\section*{Log-Gaussian broadening and its bias on power laws}

Log-Gaussian broadening replaces each line of a spectrum by a profile that is Gaussian in the logarithm of the frequency. It conserves the total weight and the exponent of a power law, but it multiplies the amplitude of the power law by a factor that depends on the exponent and on the two parameters of the kernel. This factor fixes the bias of the low-frequency spin response at the Kondo strong-coupling fixed point.

\subsection*{Definitions and premises}

We set $\hbar=1$, so that frequencies are energies. Let $A(\omega)\ge 0$ be a spectral density on $\omega>0$. It may be a function or a sum of lines $\sum_n w_n\delta(\omega-\omega_n)$ with $\omega_n>0$. The broadened spectrum is
\begin{equation}\label{eq:def}
\tilde A(\omega)=\int_0^\infty d\omega'\,P(\omega,\omega')\,A(\omega'),
\end{equation}
with the kernel
\begin{equation}\label{eq:kernel}
P(\omega,\omega')=\frac{1}{\sqrt{\pi}\,b\,\omega}
\exp\left[-\left(\frac{\ln(\omega/\omega')}{b}-\gamma\right)^2\right].
\end{equation}
Here $\omega'$ is the position of the original line and $\omega$ is the frequency at which the broadened spectrum is read; the prefactor contains $\omega$. The width $b>0$ and the real shift $\gamma$ are dimensionless constants, and the same kernel is used on the whole half-line. The moments of the spectrum are
\begin{equation}
M_m=\int_0^\infty d\omega\,\omega^m A(\omega),
\end{equation}
and $M_0$ is its weight. A tilde marks any quantity computed from $\tilde A$ in place of $A$. By a flat peak we mean a bounded spectrum with a nonzero limit $A(0^+)$, which is called its height.

For the application to spin dynamics, consider an impurity spin at zero temperature and zero field, with a singlet ground state $|0\rangle$ and excited states $|\nu\rangle$. Its spectral density is
\begin{equation}
A(\omega)=\sum_{\nu\ne0}|\langle\nu|S_z|0\rangle|^2\,\delta(\omega-E_\nu+E_0).
\end{equation}
Let $\chi(\omega)$ be the linear response of $\langle S_z\rangle$ to a Zeeman energy that couples to the impurity spin alone, with the sign chosen so that the static value $\chi_0$ is positive. The Lehmann representation gives its imaginary part $\chi''$ at $\omega>0$, its static value and the sum rule:
\begin{equation}\label{eq:lehmann}
\chi''(\omega)=\pi A(\omega),\qquad \chi_0=2M_{-1},\qquad M_0=\langle S_z^2\rangle .
\end{equation}
For a continuous spectrum that is linear at low frequency we define the slope $\sigma$ and the Korringa ratio $\mathcal R$ by
\begin{equation}\label{eq:ratio}
\sigma=\lim_{\omega\to0}\frac{A(\omega)}{\omega},\qquad
\mathcal R=\frac{\sigma}{2\chi_0^2}.
\end{equation}
The Korringa--Shiba relation, $\lim_{\omega\to0}\chi''/\omega=2\pi\chi_0^2$, reads $\mathcal R=1$. It holds for the isotropic single-channel spin-$\frac12$ Kondo model with antiferromagnetic coupling, in the wide-band limit, at zero temperature and zero field.

\subsection*{Statement}

\paragraph{1. Power laws.} If $A(\omega)=c\,\omega^a$ on the whole half-line, with any real $a$, then
\begin{equation}\label{eq:F}
\tilde A(\omega)=F_a\,c\,\omega^a,\qquad
F_a=\exp\left[\frac{(a+1)^2b^2}{4}-(a+1)\,b\gamma\right].
\end{equation}

\paragraph{2. Asymptotes.} If $A(\omega)/\omega^a$ is bounded on the half-line and tends to $c$ as $\omega\to0$, then $\tilde A(\omega)/\omega^a$ tends to $F_a c$. The same holds for $\omega\to\infty$. In particular, the height of a flat peak is multiplied by $F_0$ and a linear slope by $F_1$.

\paragraph{3. Moments.} Every finite moment is multiplied by a factor that does not depend on the spectrum:
\begin{equation}\label{eq:moments}
\tilde M_m=F_{-m-1}\,M_m=\exp\left[\frac{m^2b^2}{4}+m\,b\gamma\right]M_m .
\end{equation}
The weight is therefore conserved for every $\gamma$.

\paragraph{4. Choice of the shift.} The exponents that are reproduced without bias are $a=-1$ and $a=4\gamma/b-1$. The choice $\gamma=b/4$ conserves both the weight and the height of a flat peak, but raises a linear slope by $e^{b^2/2}$. The choice $\gamma=b/2$ conserves the weight and a linear slope, but lowers a flat peak by the factor $e^{-b^2/4}$. Together with the unshifted kernel, these cases are as follows.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\gamma$ & $F_a$ & weight, $F_{-1}$ & height, $F_0$ & slope, $F_1$\\
\hline
$0$ & $e^{(a+1)^2b^2/4}$ & $1$ & $e^{b^2/4}$ & $e^{b^2}$\\
$b/4$ & $e^{a(a+1)b^2/4}$ & $1$ & $1$ & $e^{b^2/2}$\\
$b/2$ & $e^{(a^2-1)b^2/4}$ & $1$ & $e^{-b^2/4}$ & $1$\\
\hline
\end{tabular}
\end{center}

\paragraph{5. Korringa ratio.} Let $A(\omega)/\omega$ be bounded, with a limit $\sigma>0$, and let $M_{-1}$ be finite. If the slope and the static susceptibility are both taken from the broadened spectrum, then for every $\gamma$
\begin{equation}\label{eq:korringa}
\tilde{\mathcal R}=e^{b^2/2}\,\mathcal R .
\end{equation}

\paragraph{6. Lines on a logarithmic grid.} Let the power law $c\,\omega^a$ be represented by the lines
\begin{equation}\label{eq:grid}
\omega_n=\omega_*\Lambda^{-(n+z)},\qquad w_n=c\,\omega_n^{a+1}L,\qquad L=\ln\Lambda,
\end{equation}
where $n$ runs over all integers, $\Lambda>1$, and $\omega_*$ is a reference frequency. Each weight is the density at $\omega_n$ times the interval $\omega_nL$ that belongs to one step in $\ln\omega$. Averaged over the $N$ offsets $z=j/N$ with $j=0,\dots,N-1$, the broadened spectrum is
\begin{equation}\label{eq:ripple}
\tilde A(\omega)=F_a\,c\,\omega^a\left[1+2\sum_{k=1}^\infty e^{-(\pi kNb/L)^2}\cos(2\pi kN\varphi)\right],
\end{equation}
where
\begin{equation}\label{eq:phase}
\varphi=\frac{\ln(\omega/\omega_*)-\xi_a}{L},\qquad
\xi_a=b\gamma-\frac{(a+1)b^2}{2}.
\end{equation}
The grid thus adds a ripple that is periodic in $\ln\omega$, and it leaves the bias $F_a$ unchanged.

\subsection*{Proof}

\paragraph{The logarithmic variable.} Introduce
\begin{equation}
x=\ln\frac{\omega}{\omega'},\qquad h(u)=\frac{e^{-u^2/b^2}}{\sqrt\pi\,b}.
\end{equation}
The Gaussian $h$ is positive and has unit integral over the real line. The kernel \eqref{eq:kernel} becomes $P=h(x-b\gamma)/\omega$. A power of $\omega'$ is an exponential in $x$, so we need the product of a Gaussian and an exponential. Completing the square, with $\xi_a$ from \eqref{eq:phase}, gives
\begin{equation}
-\frac{(x-b\gamma)^2}{b^2}-(a+1)x
=-\frac{(x-\xi_a)^2}{b^2}+\frac{(a+1)^2b^2}{4}-(a+1)\,b\gamma .
\end{equation}
The last two terms are $\ln F_a$. Exponentiating and dividing by $\sqrt\pi\,b$, we obtain
\begin{equation}\label{eq:shift}
e^{-(a+1)x}\,h(x-b\gamma)=F_a\,h(x-\xi_a).
\end{equation}
Multiplication by the exponential moves the centre of the Gaussian to $\xi_a$, keeps its width, and changes its area to $F_a$.

\paragraph{Power laws.} Write $A(\omega)=\omega^af(\omega)$. At fixed $\omega$ substitute $\omega'=\omega e^{-x}$ in \eqref{eq:def}. Then $|d\omega'|=\omega e^{-x}dx$, and $x$ covers the real line. The factor $\omega$ from this Jacobian cancels the $1/\omega$ of the kernel, and the factor $e^{-x}$ combines with $\omega'^a=\omega^ae^{-ax}$:
\begin{equation}
\tilde A(\omega)=\omega^a\int_{-\infty}^{\infty}dx\,e^{-(a+1)x}\,h(x-b\gamma)\,f(\omega e^{-x}).
\end{equation}
The Jacobian is thus the reason why $a+1$ appears in place of $a$. Inserting \eqref{eq:shift} gives
\begin{equation}\label{eq:master}
\tilde A(\omega)=F_a\,\omega^a\int_{-\infty}^{\infty}dx\,h(x-\xi_a)\,f(\omega e^{-x}).
\end{equation}
For $f=c$ the integral equals $c$, because $h$ is normalised. This proves \eqref{eq:F}. The Gaussian makes the integral converge for every real $a$, although the power law itself has no finite weight.

\paragraph{Asymptotes.} Suppose that $f\le C$ on the half-line and that $f(\omega)\to c$ as $\omega\to0$. At each fixed $x$ the integrand of \eqref{eq:master} tends to $c\,h(x-\xi_a)$. It is bounded by $C\,h(x-\xi_a)$, which is integrable and does not depend on $\omega$. By the dominated convergence theorem the limit may be taken under the integral, so that
\begin{equation}
\lim_{\omega\to0}\frac{\tilde A(\omega)}{\omega^a}=F_a\,c .
\end{equation}
The argument for $\omega\to\infty$ is identical. This proves statement 2 and shows that the relative bias $F_a-1$ persists however far into the asymptotic region the spectrum is read.

\paragraph{Moments.} Now hold $\omega'$ fixed and integrate over $\omega=\omega'e^x$, for which $d\omega/\omega=dx$. Equation \eqref{eq:shift} with $a+1=-m$ yields
\begin{equation}\label{eq:kernelmoment}
\int_0^\infty d\omega\,\omega^mP(\omega,\omega')
=\omega'^m\int_{-\infty}^{\infty}dx\,e^{mx}\,h(x-b\gamma)
=F_{-m-1}\,\omega'^m .
\end{equation}
Multiply by $A(\omega')$ and integrate over $\omega'$. All factors are non-negative, so Tonelli's theorem allows the two integrations to be exchanged, for a function as well as for a sum of lines. The result is \eqref{eq:moments}. For $m=0$ the factor is $F_{-1}=1$: each line keeps its weight, whatever $b$ and $\gamma$ are. For $m=-1$ the factor is $F_0$, so by \eqref{eq:lehmann} the static susceptibility has the same bias as the height of a flat peak.

\paragraph{Choice of the shift.} The logarithm of the bias factorises:
\begin{equation}\label{eq:factor}
\ln F_a=\frac{b^2}{4}\,(a+1)\left(a+1-\frac{4\gamma}{b}\right).
\end{equation}
This is a parabola in $a$ that opens upwards and has the zeros $a=-1$ and $a=4\gamma/b-1$. Amplitudes are lowered for exponents between the zeros and raised for exponents outside them. A given exponent $a\ne-1$ is unbiased if and only if $\gamma=(a+1)b/4$. This condition gives $\gamma=b/4$ for a flat peak and $\gamma=b/2$ for a linear spectrum. Inserting the three values of $\gamma$ in \eqref{eq:factor} produces the table of statement 4.

The two special kernels take simple forms when the square in \eqref{eq:kernel} is expanded, since the cross term gives the factor $(\omega/\omega')^{2\gamma/b}$:
\begin{equation}
P_{\gamma=b/4}=\frac{e^{-b^2/16}}{\sqrt{\omega\omega'}}\,h(x),\qquad
P_{\gamma=b/2}=\frac{e^{-b^2/4}}{\omega'}\,h(x).
\end{equation}
The first is symmetric under the exchange of $\omega$ and $\omega'$. Its integral over $\omega'$, which fixes the height, therefore equals its integral over $\omega$, which fixes the weight. The second has its maximum as a function of $\omega$ at the position $\omega'$ of the line. Its integral over $\omega'$ is the prefactor $e^{-b^2/4}$, which is the lowering of a flat peak.

The height conserved by $\gamma=b/4$ is the limit at zero frequency. To see what happens to a global maximum at finite frequency, take a bounded, continuous, non-constant $A$ and put $a=0$ in \eqref{eq:master}. The integral is then an average of $A$ with a strictly positive normalised weight, so that
\begin{equation}\label{eq:max}
\tilde A(\omega)<F_0\,\sup_{\omega'}A(\omega')\qquad\text{for all }\omega>0 .
\end{equation}
With $F_0=1$, the broadened spectrum stays below the supremum of $A$ at every frequency.

\paragraph{Korringa ratio.} Statement 2 with $a=1$ gives $\tilde\sigma=F_1\sigma$, and statement 3 with $m=-1$ gives $\tilde\chi_0=F_0\chi_0$. By the definition \eqref{eq:ratio},
\begin{equation}
\frac{\tilde{\mathcal R}}{\mathcal R}=\frac{F_1}{F_0^2}
=\exp\left[b^2-2b\gamma-2\left(\frac{b^2}{4}-b\gamma\right)\right]=e^{b^2/2},
\end{equation}
which is \eqref{eq:korringa}. The shift cancels because it amounts to a change of the frequency scale. Indeed, with $\lambda=e^{b\gamma}$ we have $x-b\gamma=\ln[(\omega/\lambda)/\omega']$, and hence
\begin{equation}
\tilde A_\gamma(\omega)=\frac1\lambda\,\tilde A_{\gamma=0}\!\left(\frac\omega\lambda\right).
\end{equation}
This rescaling divides the slope by $\lambda^2$ and the static susceptibility by $\lambda$, and so leaves their combination $\mathcal R$ unchanged.

Two procedures give an unbiased ratio. In the first, $\chi_0=2M_{-1}$ is taken from the unbroadened spectrum and the slope from the spectrum broadened with $\gamma=b/2$, for which $F_1=1$. In the second, the function $A(\omega)/\omega$ is broadened with $\gamma=b/4$ and the result is multiplied by $\omega$. That function is a flat peak of height $\sigma$ and weight $\chi_0/2$, so both are conserved. By \eqref{eq:shift} with $a=-2$, the kernel that then acts on $A$ is
\begin{equation}
\frac{\omega}{\omega'}\,P_{\gamma=b/4}=e^{b^2/2}\,P_{\gamma=3b/4}.
\end{equation}
Since $P$ conserves weight for every shift, the second procedure multiplies $M_0$ by $e^{b^2/2}$. It transfers the bias from the Korringa ratio to the sum rule.

\paragraph{Lines on a logarithmic grid.} For one offset $z$, define
\begin{equation}
x_n=\ln\frac{\omega}{\omega_n}=\ln\frac{\omega}{\omega_*}+(n+z)L .
\end{equation}
The weights \eqref{eq:grid} are $w_n=c\,\omega^{a+1}e^{-(a+1)x_n}L$. Inserting the lines in \eqref{eq:def} and applying \eqref{eq:shift} to each term gives
\begin{equation}\label{eq:comb}
\tilde A(\omega)=\frac1\omega\sum_nw_n\,h(x_n-b\gamma)
=F_a\,c\,\omega^a\,L\sum_nh(x_n-\xi_a).
\end{equation}
The Gaussian is smooth and decays faster than any power, so the Poisson summation formula applies. Its Fourier transform is $\int du\,h(u)e^{-iqu}=e^{-q^2b^2/4}$. Evaluating this at $q=2\pi k/L$, we find for any real $t$
\begin{equation}
L\sum_{n=-\infty}^{\infty}h(t+nL)=\sum_{k=-\infty}^{\infty}e^{-(\pi kb/L)^2}\,e^{2\pi ikt/L}.
\end{equation}
In \eqref{eq:comb} the argument is $t=(\varphi+z)L$. The average of $e^{2\pi ikz}$ over $z=j/N$ is a finite geometric sum, equal to one if $N$ divides $k$ and to zero otherwise. Keeping the multiples of $N$ and combining the terms of opposite sign gives \eqref{eq:ripple}. This completes the proof.

Averaging over offsets at fixed $b$ removes harmonics of the ripple but does not alter the term $k=0$, which carries the bias. It does allow a smaller $b$ at the same ripple. The first surviving harmonic has the relative amplitude $r=2e^{-(\pi Nb/L)^2}$, and solving for $b^2$ expresses the exponent in \eqref{eq:korringa} as
\begin{equation}\label{eq:trade}
\frac{b^2}{2}=\frac{L^2}{2\pi^2N^2}\,\ln\frac2r .
\end{equation}
At fixed $\Lambda$ and $r$, the logarithm of the Korringa bias therefore falls as $1/N^2$.

\subsection*{Illustration: spin susceptibility of a model GaAs dot}

We model a singly occupied GaAs quantum dot as a spin $\frac12$ screened by its leads, at zero temperature and zero field. Its Kondo temperature is assumed to be $T_K=0.5$~K, with the convention $\chi_0=1/(4E_K)$ and $E_K=k_BT_K=0.0431$~meV. We also assume the line shape
\begin{equation}\label{eq:model}
A(\omega)=\frac{\chi''(\omega)}{\pi}=\frac{E_K\,\omega}{(\omega+2E_K)^3}.
\end{equation}
The numbers below belong to this model. With $v=\omega+2E_K$, its weight and static susceptibility are
\begin{equation}
M_0=E_K\int_{2E_K}^\infty dv\,\frac{v-2E_K}{v^3}=\frac14,\qquad
\chi_0=2E_K\int_{2E_K}^\infty\frac{dv}{v^3}=\frac1{4E_K}.
\end{equation}
Its slope is $\sigma=1/(8E_K^2)=2\chi_0^2$. The line shape thus obeys both the spin-$\frac12$ sum rule and the Korringa--Shiba relation. The function $A/\omega$ is bounded by $\sigma$, so statements 2 and 5 apply. The derivative of \eqref{eq:model} vanishes at $\omega=E_K$, where $A$ has its maximum.

Take the width $b=0.6$. The table lists $\tilde\chi_0=F_0\chi_0$, the low-frequency slope $\pi\tilde\sigma=F_1\pi\sigma$ of $\chi''$, and the Korringa ratio. The last column follows from numerical integration of \eqref{eq:master} with $a=0$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\gamma$ & $\tilde\chi_0$ (meV$^{-1}$) & $\pi\tilde\sigma$ (meV$^{-2}$) & $\tilde{\mathcal R}$ & $\tilde A(E_K)/A(E_K)$\\
\hline
unbroadened & 5.80 & 212 & 1 & 1\\
$0$ & 6.35 & 303 & 1.197 & 1.022\\
$b/4$ & 5.80 & 253 & 1.197 & 0.942\\
$b/2$ & 5.30 & 212 & 1.197 & 0.864\\
\hline
\end{tabular}
\end{center}
The shift $\gamma=b/4$ keeps the static susceptibility and raises the slope by 19.7\%. It lowers the spectrum at the position of the maximum by 5.8\%, in agreement with \eqref{eq:max}. The shift $\gamma=b/2$ keeps the slope and lowers the static susceptibility by 8.6\%. In all three cases the Korringa ratio comes out too large by 19.7\%, although the underlying spectrum has $\mathcal R=1$.

Does any of the three shifts remove the bias at all frequencies? The figure shows $\tilde A(\omega)/A(\omega)$ for the line shape \eqref{eq:model} at $b=0.6$, and none of the curves stays at one. Each runs from the plateau $F_1$ at low frequency to the plateau $F_{-2}$ in the tail $A\propto\omega^{-2}$, so the shift $\gamma=b/2$, which keeps the slope, raises the tail the most, by 31\%.

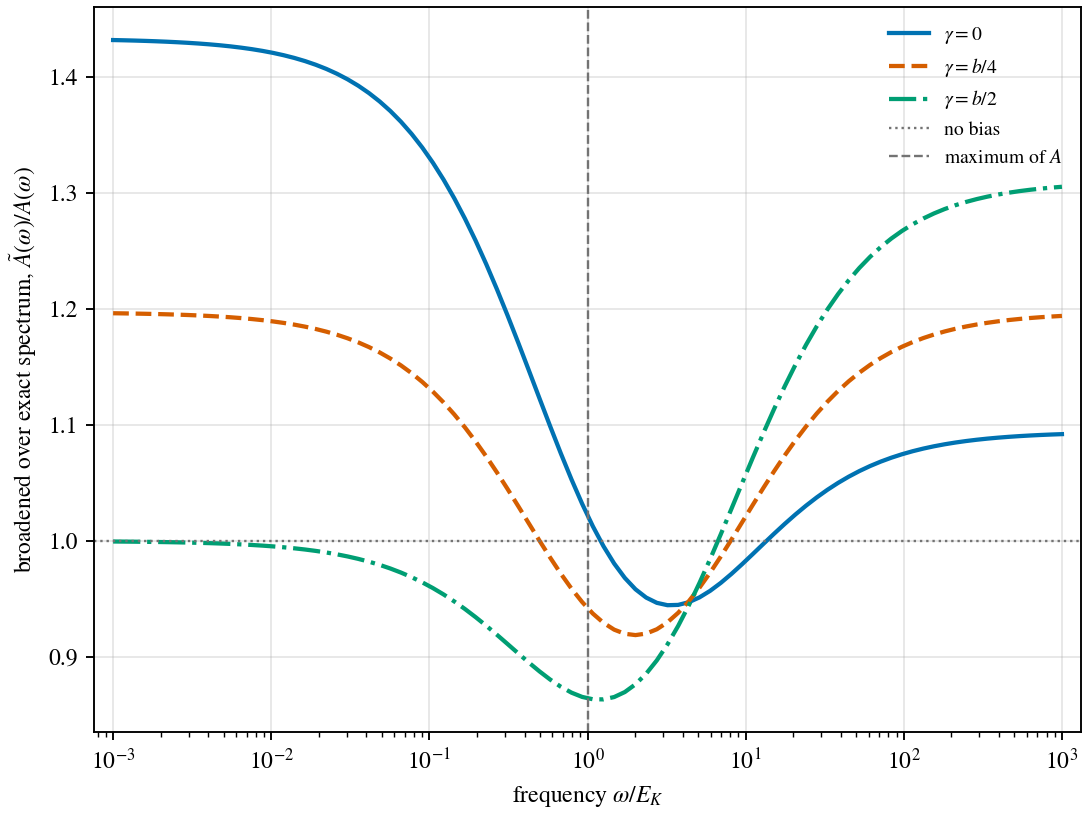

The same slopes are obtained from a discrete spectrum. Represent \eqref{eq:model} by a single grid of lines at $\omega_n=E_K\Lambda^{-n}$, with $\Lambda=2$ and $w_n=\omega_nA(\omega_n)L$. For $N=1$ the bracket in \eqref{eq:ripple} differs from one by at most
\begin{equation}
\rho=2\sum_{k=1}^\infty e^{-(\pi kb/L)^2},
\end{equation}
which is 0.12\% here. The inequality $1-3y\le(1+y)^{-3}\le1$, valid for $y\ge0$, is applied with $y=\omega_n/(2E_K)$. It places each weight between that of the power law $\sigma\omega$ and that of $\sigma\omega-3\sigma\omega^2/(2E_K)$. Because the kernel is positive, \eqref{eq:ripple} with $a=1$ and $a=2$ then gives
\begin{equation}\label{eq:bound}
\left|\frac{\tilde A(\omega)}{F_1\sigma\omega}-1\right|
\le\rho+(1+\rho)\,\frac{3\omega}{2E_K}\,\frac{F_2}{F_1},\qquad
\frac{F_2}{F_1}=e^{5b^2/4-b\gamma}.
\end{equation}
At $\omega/E_K=0.001$ the largest of the three bounds is that for $\gamma=0$, namely 0.36\%. Direct summation of the broadened lines at this frequency gives $\tilde A/(\sigma\omega)=1.428$, $1.193$ and $0.998$ for $\gamma=0$, $b/4$ and $b/2$. The corresponding factors from \eqref{eq:F} are $F_1=1.433$, $1.197$ and $1.000$, and each pair agrees within \eqref{eq:bound}.

By \eqref{eq:trade}, an average over $N=4$ offsets allows the width to be reduced to $b=0.15$ at the same amplitude $r$ of the first surviving harmonic. The excess of the dot's Korringa ratio given by \eqref{eq:korringa} then falls from 19.7\% to 1.13\%.